\section*{Notes on the linear criterion for step bunching during etching}

\textbf{Conventions.} Steps are numbered $n$ along the direction in which they recede, and $x_n(t)$ is the position of step $n$ measured along the terraces. A step recedes into the upper terrace, so the terrace \emph{ahead} is the one being consumed and the terrace \emph{behind} is the lower one just uncovered. The widths are
\begin{equation}
l_n = x_{n+1}-x_n \ \ \mbox{(ahead of step $n$)},\qquad l_{n-1}=x_n-x_{n-1}\ \ \mbox{(behind it)}.
\end{equation}
The steps are straight, and the speed of each is a sum of two differentiable functions of these widths:
\begin{equation}
\frac{dx_n}{dt}=F(l_n)+B(l_{n-1}). \label{eq:motion}
\end{equation}
The train is closed into a ring of $N\ge 2$ steps: displacements repeat after $N$ steps. A prime is a derivative taken at the uniform width $l$.

\subsection*{Problem 1. Where does the minus sign come from?}
Linearise (\ref{eq:motion}) about equal spacing.

\textbf{Solution.} Equal widths give every step the speed $v=F(l)+B(l)$. Write $x_n=nl+vt+u_n$ with small $u_n$. The width ahead changes by $u_{n+1}-u_n$ and the width behind by $u_n-u_{n-1}$. To first order,
\begin{equation}
\frac{du_n}{dt}=F'\,(u_{n+1}-u_n)+B'\,(u_n-u_{n-1}). \label{eq:lin}
\end{equation}
Displace one step forward, $u_n>0$, and hold its neighbours. Its front terrace shrinks and its back terrace widens, so its speed changes by $(B'-F')u_n$. The two slopes enter with opposite signs because one displacement changes the two widths in opposite senses.

\emph{Note on the splitting.} A constant may be moved from $F$ to $B$ without changing (\ref{eq:motion}). The slopes do not feel this, so the criterion does not depend on how a constant speed is shared out.

\subsection*{Problem 2. Why may the imaginary part be dropped?}
Insert $u_n=e^{iqn+st}$ and separate growth from motion of the pattern.

\textbf{Solution.} Equation (\ref{eq:lin}) gives
\begin{equation}
s=F'(e^{iq}-1)+B'(1-e^{-iq}).
\end{equation}
With $e^{\pm iq}=\cos q\pm i\sin q$,
\begin{equation}
\mathrm{Re}\,s=-(F'-B')(1-\cos q),\qquad \mathrm{Im}\,s=(F'+B')\sin q. \label{eq:disp}
\end{equation}
The modulus of $u_n$ is $e^{t\,\mathrm{Re}\,s}$, so the imaginary part shifts the pattern along the step numbers and leaves its amplitude alone. The slopes therefore do two separate jobs: their sum moves a disturbance, their difference makes it grow or decay.

The ring admits $q=2\pi k/N$ with integer $k$. At $q=0$ all steps shift together, the widths stay equal, and $s=0$. For every other admitted $q$ between $0$ and $2\pi$ the factor $1-\cos q$ is positive, and the sign of $\mathrm{Re}\,s$ is that of $B'-F'$. Numbering the steps the other way replaces $q$ by $-q$, which leaves $\mathrm{Re}\,s$ unchanged.

\emph{Note on the long-wave form.} For small $q$, $\mathrm{Re}\,s\approx (B'-F')q^2/2$. This has the right sign, but it rises without a maximum. At $q=\pi$ it gives $\pi^2/2$ times $B'-F'$, where (\ref{eq:disp}) gives 2 times: too large by a factor of 2.47. The preferred wavelength has to be read from the discrete equation.

\subsection*{Problem 3. Does the criterion cover a disturbance of any shape?}
Let $\delta_n=u_{n+1}-u_n$ be the deviation of a width from $l$. Show, without waves, that the spread of widths grows in the linear equation if and only if $B'>F'$, and bound its growth.

\textbf{Solution.} Subtract (\ref{eq:lin}) for neighbouring steps:
\begin{equation}
\frac{d\delta_n}{dt}=F'(\delta_{n+1}-\delta_n)+B'(\delta_n-\delta_{n-1}).
\end{equation}
Take the spread $S=\frac12\sum_n\delta_n^2$. On the ring $\sum_n\delta_{n+1}^2=\sum_n\delta_n^2$, hence
\begin{equation}
\sum_n\delta_n(\delta_{n+1}-\delta_n)=-\frac12\sum_n(\delta_{n+1}-\delta_n)^2,
\end{equation}
and the sum that multiplies $B'$ has the same size and the opposite sign. Therefore
\begin{equation}
\frac{dS}{dt}=\frac{B'-F'}{2}\sum_n(\delta_{n+1}-\delta_n)^2. \label{eq:spread}
\end{equation}
The sum vanishes if all $\delta_n$ are equal and in no other case. Since $\sum_n\delta_n=0$ on the ring, equal deviations are zero deviations. So any unequal spacing spreads further when $B'>F'$ and evens out when $B'<F'$. When $B'=F'$, $S$ is constant to first order and the linear equation gives no verdict.

For the bound use $(a-b)^2\le 2a^2+2b^2$, with equality when $a=-b$. For $B'>F'$,
\begin{equation}
\frac{dS}{dt}\le 4(B'-F')\,S .
\end{equation}
Since $S$ is quadratic in the deviations, their root-mean-square value grows at most at the rate $2(B'-F')$. Equality requires $\delta_{n+1}=-\delta_n$: wide and narrow terraces alternate and the steps pair up. This is the mode $q=\pi$ of (\ref{eq:disp}), and the ring admits it when $N$ is even.

\subsection*{Problem 4. What does pairing do beyond first order?}
Let the widths alternate between $l+\eta$ and $l-\eta$. Find the equation for $\eta$ without linearising.

\textbf{Solution.} Let even-numbered steps have $l+\eta$ ahead and $l-\eta$ behind. Odd-numbered steps have the reverse. The width $l+\eta$ changes at the speed of the odd step minus that of the even step:
\begin{equation}
\frac{d\eta}{dt}=F(l-\eta)+B(l+\eta)-F(l+\eta)-B(l-\eta).
\end{equation}
The other width changes at the opposite rate, so the alternating pattern keeps its form. With $G=B-F$, taken as smooth,
\begin{equation}
\frac{d\eta}{dt}=G(l+\eta)-G(l-\eta)=2G'\eta+\frac{G'''}{3}\eta^3+\dots \label{eq:pair}
\end{equation}
The first term repeats the rate $2(B'-F')$. If $G'=0$, the sign of a nonzero $G'''$ decides whether a small pairing grows. The linear rule is thus a statement about $B'\ne F'$.

\subsection*{Problem 5. How can a quiet liquid supply the two slopes?}
Model a stepped Si(111) surface under unstirred NH$_4$F as follows. A film of liquid at rest lies on each terrace. Its etchant content per area, $c(x)$, diffuses with coefficient $D$ and is refilled from the liquid above towards $c_0$ in a time $\tau$. Both bounding steps take up all etchant that reaches them, so $c=0$ there. The film adjusts at once to the step positions. Find $F$, $B$ and their slopes.

\textbf{Solution.} Being unstirred enters as the absence of a flow term. On a terrace $0<x<l$,
\begin{equation}
D\frac{d^2c}{dx^2}+\frac{c_0-c}{\tau}=0,\qquad c(0)=c(l)=0 .
\end{equation}
With $\lambda=\sqrt{D\tau}$ the solution is
\begin{equation}
c=c_0\left[1-\frac{\cosh\left((x-l/2)/\lambda\right)}{\cosh\left(l/2\lambda\right)}\right],
\end{equation}
and the supply to each end, per length of step, is
\begin{equation}
D\left.\frac{dc}{dx}\right|_{x=0}=\frac{Dc_0}{\lambda}\tanh\frac{l}{2\lambda}.
\end{equation}
Let every etchant particle from the terrace behind remove an area $\Omega$ of the layer that ends at the step, and set $w=\Omega Dc_0/\lambda$. Of the particles from the terrace ahead, let a fraction $\chi$ do so, while the rest are lost without removing silicon. In addition, let pits one layer deep open on the terraces, evenly in area and time, and let the area they remove count at once as recession of the step that bounds this layer. A terrace of width $l$ then contributes a speed $gl$, where $g$ is the fraction of area opened per time. Here $\lambda$, $w$, $\chi$ and $g$ are assumed parameters. The result is
\begin{equation}
B(l)=w\tanh\frac{l}{2\lambda},\qquad F(l)=\chi w\tanh\frac{l}{2\lambda}+gl, \label{eq:model}
\end{equation}
\begin{equation}
B'-F'=(1-\chi)\frac{w}{2\lambda\cosh^2(l/2\lambda)}-g. \label{eq:diff}
\end{equation}

\emph{Note on symmetry.} For $\chi=1$ the supply terms cancel and $B'-F'=-g$. Diffusion that serves both sides of a step equally well does not bunch this train, however strongly the speed depends on terrace width. Bunching needs the terrace behind to be the more effective supplier, by enough to outweigh the pits.

\emph{Note on the threshold.} The first term of (\ref{eq:diff}) falls steadily with $l$. If $(1-\chi)w>2\lambda g$, it crosses $g$ once, at
\begin{equation}
l^*=2\lambda\,\mathrm{arcosh}\sqrt{\frac{(1-\chi)w}{2\lambda g}}, \label{eq:lstar}
\end{equation}
and trains with $l<l^*$ bunch.

\subsection*{Problem 6. Does the surface miscut by 2$^\circ$ bunch?}
Take the model of Problem 5 with a miscut of 2$^\circ$, an assumed step height $h=$ 0.3 nm, and the assumed values $\lambda=$ 10 nm, $w=$ 2 nm/s, $\chi=$ 0.5 and $g=$ 0.02 s$^{-1}$. Decide on stability, and find the growth time of pairing and the number of layers etched in that time.

\textbf{Solution.} The numbers below belong to this model staircase, since its parameters are assumed. For flat terraces the miscut $\theta$ fixes the width:
\begin{equation}
l=\frac{h}{\tan\theta}.
\end{equation}
This gives $l=$ 8.59 nm. The slopes from (\ref{eq:model}) are $F'=$ 0.0618 s$^{-1}$ and $B'=$ 0.0836 s$^{-1}$. Since $B'>F'$, the uniform train bunches.

Pairing grows at $2(B'-F')=$ 0.0436 s$^{-1}$, so the difference between wide and narrow terraces rises by a factor $e$ in 22.9 s while it is small. A disturbance that repeats every 8 steps has $q=\pi/4$ and needs 157 s for the same factor.

To turn time into depth, note that each passing step lowers a fixed point by one layer, and steps pass at the rate $v/l$. With $v=F(l)+B(l)=$ 1.39 nm/s, the number of layers removed per growth time of pairing is
\begin{equation}
\frac{v}{2l\,(B'-F')},
\end{equation}
which equals 3.70.

The threshold (\ref{eq:lstar}) lies at $l^*=$ 20.6 nm, which corresponds to a miscut of 0.833$^\circ$. With the other parameters held fixed, a smaller miscut than this makes the terraces wider than $l^*$. Then $F'>B'$, and the same quiet etchant evens the train out.

The slopes $B'$ and $F'$ are compared in the figure as functions of the terrace width, with $\lambda=$ 10 nm, $w=$ 2 nm/s, $\chi=$ 0.5 and $g=$ 0.02 s$^{-1}$ held fixed. Both fall as the terraces widen, but $B'$ falls faster and drops below $F'$ at $l^*$. The train with a miscut of 2$^\circ$ lies to the left of this crossing, where uniform spacing is unstable.

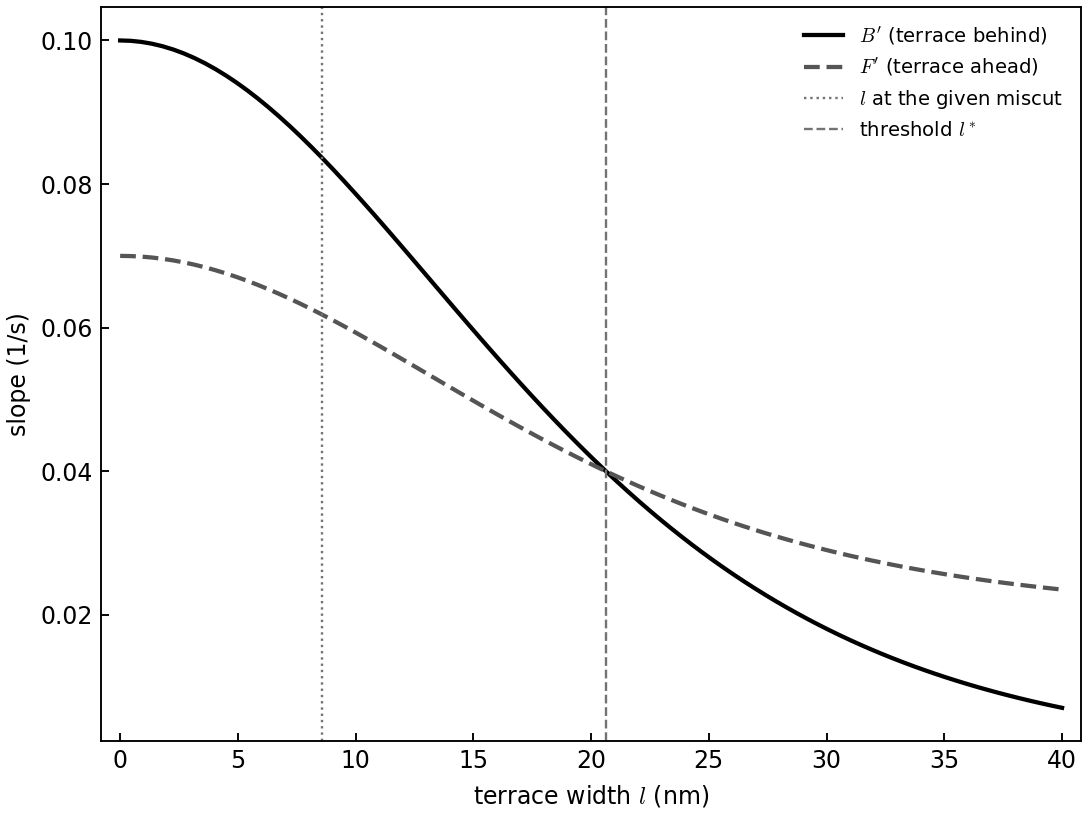

